Dear colleague,

Four positions of the $1s$ level of hydrogen-like lead, Pb$^{81+}$, are listed below. From them I infer the one-loop self-energy shift and the irreducible and reducible parts of the loop-after-loop shift, and I derive how the errors of the data pass into each. The tool is the two-time Green's function formula for a level shift, which I derive on the way.

\paragraph{Premises.}
The electron moves in the field of a fixed point nucleus with $Z=82$. Its Dirac Hamiltonian $H$ has eigenstates $|n\rangle$ and energies $\varepsilon_n$, rest energy included. The $1s$ state is $|a\rangle$, with energy $E_0$. Every operator below conserves the projection of the angular momentum, so I fix that projection and treat the level as nondegenerate. With $\gamma=\sqrt{1-(Z\alpha)^2}$, the Dirac spectrum has $E_0=\gamma m_ec^2$ and the next level at $m_ec^2\sqrt{(1+\gamma)/2}$, which is 75.5 keV higher.

Let $\Sigma(E)$ be the one-loop self-energy operator, with the mass counterterm subtracted and the Dirac matrix $\beta$ absorbed, so that it adds directly to $H$. The gauge is fixed, and the photon line carries a finite ultraviolet cutoff and a finite mass $\mu$. The operator depends on $E$ through its inner electron propagator, and hence through the combination $E-H$. I perturb the ion with
\begin{equation}
W(E)=\lambda\Sigma(E)+\delta V,\qquad \delta V=u\,|a\rangle\langle a| .
\end{equation}
The factor $\lambda$ counts loops, and its physical value is $1$. The probe $\delta V$ is independent of energy and acts between the loops, not inside them.

The two-time Green's function, Fourier transformed in the difference of its times and summed over all chains of these insertions, is $G(E)=[E-H-W(E)]^{-1}$. Diagrams with nested or crossed photon lines and vacuum polarization are not part of this $G$. With $x=E-E_0$, I define
\begin{equation}
g(x)=\langle a|G(E_0+x)|a\rangle,\qquad \Delta g(x)=g(x)-\frac1x .
\end{equation}
The contour $\Gamma$ is the counterclockwise circle $|x|=r$, with an assumed radius $r=1000$ eV, smaller than the distance to the next level. I assume that $\mu c^2>r$, so that the threshold for photon emission lies outside $\Gamma$, and that $W$ is analytic on and inside $\Gamma$. I further assume that $g$ has there one simple pole, at the level shift $x=\Delta E$, with residue $w\neq0$, and no other singularity.

\paragraph{The data.}
The following shifts are made for this exercise and rounded as the output of a numerical search for that pole would be. They are neither measurements nor published results for lead.
\begin{center}
\begin{tabular}{cccc}
\hline
run $i$ & $\lambda$ & $u$ (eV) & shift $x_i$ (eV)\\
\hline
1 & $1$ & $0$ & $224.886$\\
2 & $-1$ & $0$ & $-227.788$\\
3 & $1$ & $20$ & $244.797$\\
4 & $2$ & $0$ & $446.906$\\
\hline
\end{tabular}
\end{center}
Each shift has an independent error of standard deviation $\sigma=0.002$ eV, rounding included. The settings $\lambda$ and $u$ carry no error. I call the probe strength of run 3 $U$. Runs 1 to 3 will fix the parameters, and run 4 is held back as a check.

\paragraph{The energy formula.}
By the residue theorem, the integrals of $g$ and of $xg$ around $\Gamma$, divided by $2\pi i$, are $w$ and $w\,\Delta E$. The unperturbed function $1/x$ contributes $1$ to the first and $0$ to the second. Dividing one by the other removes the residue:
\begin{equation}\label{eq:contour}
\Delta E=\frac{\displaystyle\frac{1}{2\pi i}\oint_\Gamma dx\;x\,\Delta g(x)}{\displaystyle 1+\frac{1}{2\pi i}\oint_\Gamma dx\;\Delta g(x)} .
\end{equation}
I take $W$ weak enough that the expansion of $G$ in powers of $W$ converges uniformly on $\Gamma$. Write the numerator as $N_1+N_2+\dots$ and the denominator as $1+w_1+\dots$, the index giving the order in $W$. Then
\begin{equation}\label{eq:orders}
\Delta E_1=N_1,\qquad \Delta E_2=N_2-N_1w_1 .
\end{equation}
With $W_{an}=\langle a|W|n\rangle$, the first two terms of $\Delta g$ are
\begin{equation}
\Delta g_1=\frac{W_{aa}(E)}{x^2},\qquad
\Delta g_2=\frac{W_{aa}(E)^2}{x^3}+\frac{1}{x^2}\sum_{n\neq a}\frac{W_{an}(E)W_{na}(E)}{E-\varepsilon_n}.
\end{equation}
The sum includes integrals over both continua. The intermediate state $n=a$ has been separated because its propagator $1/x$ raises the order of the pole at $x=0$.

Let a prime denote $d/dE$. A simple pole picks out the value of the function that multiplies it, and a double pole picks out its derivative. Hence $N_1=W_{aa}$, $w_1=W'_{aa}$ and
\begin{equation}
N_2=W'_{aa}W_{aa}+W_{aa}W'_{aa}+\sum_{n\neq a}\frac{W_{an}W_{na}}{E_0-\varepsilon_n},
\end{equation}
with all matrix elements taken at $E_0$. The subtraction in Eq.~\eqref{eq:orders} removes one of the two products $W_{aa}W'_{aa}$ and leaves
\begin{equation}\label{eq:second}
\Delta E_2=\sum_{n\neq a}\frac{W_{an}W_{na}}{E_0-\varepsilon_n}+\Delta E_1\,W'_{aa}(E_0).
\end{equation}
The sum is the irreducible part. The last term is the reducible part, and it vanishes for a kernel that does not depend on energy.

The three unknowns of our problem are
\begin{equation}
A=\Sigma_{aa}(E_0),\qquad s=\Sigma'_{aa}(E_0),\qquad
C=\sum_{n\neq a}\frac{\Sigma_{an}(E_0)\Sigma_{na}(E_0)}{E_0-\varepsilon_n}.
\end{equation}
The probe has no off-diagonal elements, so it does not enter the irreducible sum, and
\begin{equation}\label{eq:lal}
\Delta E_1=\lambda A+u,\qquad \Delta E_2=\lambda^2(C+As)+\lambda su .
\end{equation}
The loop-after-loop shift is thus $B=C+R$, with irreducible part $C$ and reducible part $R=As$. Through second order, the runs with $u=0$ contain $C$ and $s$ in the single combination $B$ and cannot separate them. The mixed reducible term $\lambda su=\lambda\langle a|\Sigma'|a\rangle\langle a|\delta V|a\rangle$ contains $s$ without $C$, which is the reason for run 3.

\paragraph{The model and its inversion.}
Eliminating the states $n\neq a$ by block inversion gives $g=1/(x-K)$ with
\begin{equation}
K=u+\lambda\Sigma_{aa}(E)+\lambda^2\,\Sigma_{aQ}(E)\,\bigl[(E-H-\lambda\Sigma(E))_{QQ}\bigr]^{-1}\,\Sigma_{Qa}(E),
\end{equation}
where $Q$ labels the block of those states. Count $x$, $\lambda$ and $u$ as quantities of first order. My model keeps the terms of $K$ through second order and takes them as the whole kernel:
\begin{equation}\label{eq:kernel}
K=u+\lambda(A+sx)+\lambda^2C .
\end{equation}
Every value inferred below belongs to this model and to the made data. The pole of $g$ solves $x=K$, so that
\begin{equation}\label{eq:pole}
\Delta E=\frac{u+\lambda A+\lambda^2C}{1-\lambda s},\qquad w=\frac{1}{1-\lambda s}.
\end{equation}
Expanding this shift to second order reproduces Eq.~\eqref{eq:lal}.

For runs 1 to 3, Eq.~\eqref{eq:pole} reads
\begin{equation}
(1-s)x_1=A+C,\qquad (1+s)x_2=-A+C,\qquad (1-s)x_3=U+A+C .
\end{equation}
The third equation minus the first gives $s$. The half difference and the half sum of the first two then give $A$ and $C$. With $h_\pm=(x_1\pm x_2)/2$,
\begin{equation}\label{eq:invert}
s=1-\frac{U}{x_3-x_1},\qquad A=h_--s\,h_+,\qquad C=h_+-s\,h_- .
\end{equation}
In the sum $C+As$ the terms $s\,h_-$ cancel:
\begin{equation}\label{eq:total}
B=(1-s^2)\,h_+ .
\end{equation}
The data give $x_3-x_1=19.911$ eV, $h_+=-1.4510$ eV and $h_-=226.3370$ eV. The level moves by less than the probe strength, so the slope $s$ is negative.

\paragraph{How the errors carry through.}
I work to first order in the data errors $\delta x_i$. Differentiating the first of Eqs.~\eqref{eq:invert} gives
\begin{equation}
\delta s=\kappa\,(\delta x_3-\delta x_1),\qquad \kappa=\frac{(1-s)^2}{U},
\end{equation}
so the standard deviation of the slope is $\sigma_s=\sqrt{2}\,\kappa\sigma$. Run 1 enters both $s$ and $h_\pm$, which makes their errors correlated. I therefore express each variation in the independent $\delta x_i$:
\begin{align}
\delta A&=\Bigl(\frac{1-s}{2}+\kappa h_+\Bigr)\delta x_1-\frac{1+s}{2}\,\delta x_2-\kappa h_+\,\delta x_3,\\
\delta C&=\Bigl(\frac{1-s}{2}+\kappa h_-\Bigr)\delta x_1+\frac{1+s}{2}\,\delta x_2-\kappa h_-\,\delta x_3,\label{eq:dC}\\
\delta B&=\Bigl(\frac{1-s^2}{2}+2\kappa s h_+\Bigr)\delta x_1+\frac{1-s^2}{2}\,\delta x_2-2\kappa s h_+\,\delta x_3,
\end{align}
and $\delta R=\delta B-\delta C$. If $\delta X=\sum_i X_i\,\delta x_i$ and $\delta Y=\sum_i Y_i\,\delta x_i$, the independence of the runs gives
\begin{equation}
\sigma_X^2=\sigma^2\sum_iX_i^2,\qquad \mathrm{cov}(X,Y)=\sigma^2\sum_iX_iY_i .
\end{equation}
The inferred values and their standard deviations are:
\begin{center}
\begin{tabular}{lcc}
\hline
quantity & value & standard deviation\\
\hline
one-loop shift $A$ (eV) & $226.3305$ & $0.0013$\\
slope $s$ & $-0.00447$ & $0.00014$\\
irreducible part $C$ (eV) & $-0.439$ & $0.033$\\
reducible part $R$ (eV) & $-1.012$ & $0.032$\\
their sum $B$ (eV) & $-1.4510$ & $0.0014$\\
\hline
\end{tabular}
\end{center}
The reducible part has the same sign as the irreducible part and is larger in magnitude. The slope differs from zero by 31 standard deviations, so these data reject a kernel independent of energy.

The standard deviation of $C$ is 23 times that of $B$. Equation~\eqref{eq:dC} shows the cause: the errors of runs 1 and 3 are multiplied by $y=\kappa h_-=11.4$, which is close to the ratio of the one-loop shift to the probe strength. The same amplified error enters $R$ with the opposite sign, and the correlation coefficient of $C$ and $R$ is $-0.9993$. Adding their standard deviations in quadrature would assign $0.046$ eV to the sum, in place of the correct $0.0014$ eV.

To find the probe strength needed for a sharper separation, sum the squares of the coefficients in Eq.~\eqref{eq:dC}:
\begin{equation}
\frac{\sigma_C^2}{\sigma^2}=2y^2+(1-s)\,y+\frac{1+s^2}{2},\qquad y=\frac{(1-s)^2h_-}{U}.
\end{equation}
For positive $U$ this decreases as $U$ grows, towards the floor $(1+s^2)/2$. A target $\sigma_C=t\sigma$ above that floor is reached at
\begin{equation}
U=\frac{4(1-s)^2h_-}{\sqrt{(1-s)^2+8t^2-4(1+s^2)}-(1-s)} .
\end{equation}
For a target of $0.005$ eV, run 3 should be repeated with $U=156$ eV.

Which of the loop-after-loop results gain from a stronger probe? The figure shows $\sigma_C$, $\sigma_R$ and $\sigma_B$ against $U$, with $s$ and $h_\pm$ held at the values found above and $\sigma=0.002$ eV. The errors of the two parts nearly coincide and fall as $1/U$ for a weak probe, with $\sigma_C$ going from 0.033 eV in run 3 to the target at $U=156$ eV, while the error of their sum stays near 0.0014 eV throughout.

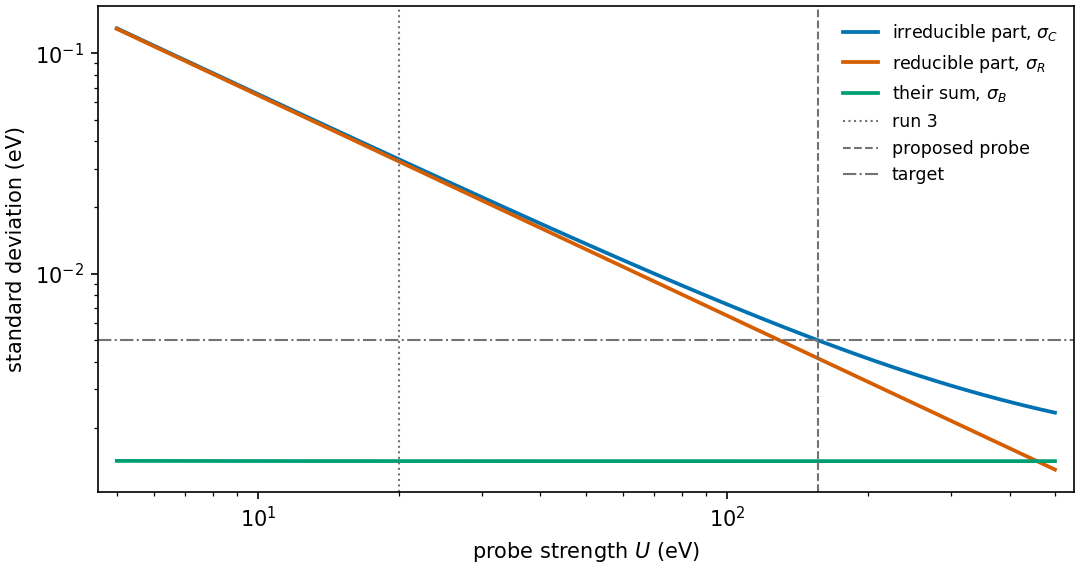

\paragraph{Two checks.}
For run 4, with $\lambda=2$, the model predicts $P=(\lambda A+\lambda^2C)/(1-\lambda s)=446.9086$ eV. Its variation obeys $(1-\lambda s)\,\delta P=\lambda\,\delta A+\lambda^2\,\delta C+\lambda P\,\delta s$, which becomes
\begin{equation}
\delta P=\frac{[\frac{1}{2}\lambda(\lambda+1)(1-s)-\eta]\,\delta x_1+\frac{1}{2}\lambda(\lambda-1)(1+s)\,\delta x_2+\eta\,\delta x_3}{1-\lambda s},\qquad
\eta=\kappa\lambda\,(P-h_+-\lambda h_-).
\end{equation}
The residual is $x_4-P=-0.0026$ eV. Its standard deviation, with the independent error of $x_4$ included, is $0.0074$ eV, so run 4 agrees with the model within one standard deviation.

The inferred parameters must also respect the premises about the contour. On $\Gamma$, Eq.~\eqref{eq:kernel} gives
\begin{equation}
|K|\le |u|+|\lambda|\,(|A|+|s|r)+\lambda^2|C| .
\end{equation}
Even for $\lambda=2$ combined with the stronger probe just proposed, this bound is $619$ eV, which is less than $r$. The geometric series of $1/(x-K)$ therefore converges uniformly on $\Gamma$ in every run, and by Rouch\'e's theorem $x-K$ has one zero inside. For run 1, integrating the model's $\Delta g$ around $\Gamma$ gives a numerator of $223.885$ eV and a denominator of $0.995550$ in Eq.~\eqref{eq:contour}. Their ratio returns $x_1$.

\paragraph{What this means for a measurement.}
You cannot replace the probe of run 3 by a uniform electrostatic potential applied to the ion. A constant potential energy $u$ changes $H$ to $H+u$ inside the loop as well, so $\Sigma(E)$ becomes $\Sigma(E-u)$ and $G(E)$ becomes $G(E-u)$. In the model,
\begin{equation}
K=u+\lambda\,[A+s(x-u)]+\lambda^2C,\qquad
\Delta E=u+\frac{\lambda A+\lambda^2C}{1-\lambda s}.
\end{equation}
The new term $-\lambda su$ is the vertex correction, in which the potential acts on the inner electron line. It cancels the reducible term $\lambda su$, and the level moves by $u$ whatever the slope is. Fed with such data, Eqs.~\eqref{eq:invert} would return $s=0$ and $C=h_+$, and so would count the reducible part as irreducible.

The reducible part also depends on how the self-energy is subtracted. Add to $\Sigma(E)$ a term $z(E-H)$ with constant $z$, the form of a wave-function counterterm. Since $(E_0-H)|a\rangle=0$, the elements $\Sigma_{aa}(E_0)$, $\Sigma_{an}(E_0)$ and $\Sigma_{na}(E_0)$ keep their values, while the derivative gains $z$. By Eq.~\eqref{eq:second},
\begin{equation}
A\to A,\qquad C\to C,\qquad R\to R+zA,\qquad B\to B+zA .
\end{equation}
The choice $z=\alpha/\pi$ moves $R$ and $B$ by $0.526$ eV, more than ten times the standard deviation of either. The well determined sum $B$ thus belongs to the subtraction convention of the data. Before it enters a comparison with a binding energy that you measure, the remaining second-order diagrams and counterterms have to be added in the same gauge and convention. The two results that this change of subtraction leaves untouched are the one-loop shift, $A=(226.3305\pm0.0013)$ eV, and the irreducible loop-after-loop shift, $C=(-0.439\pm0.033)$ eV.

With best regards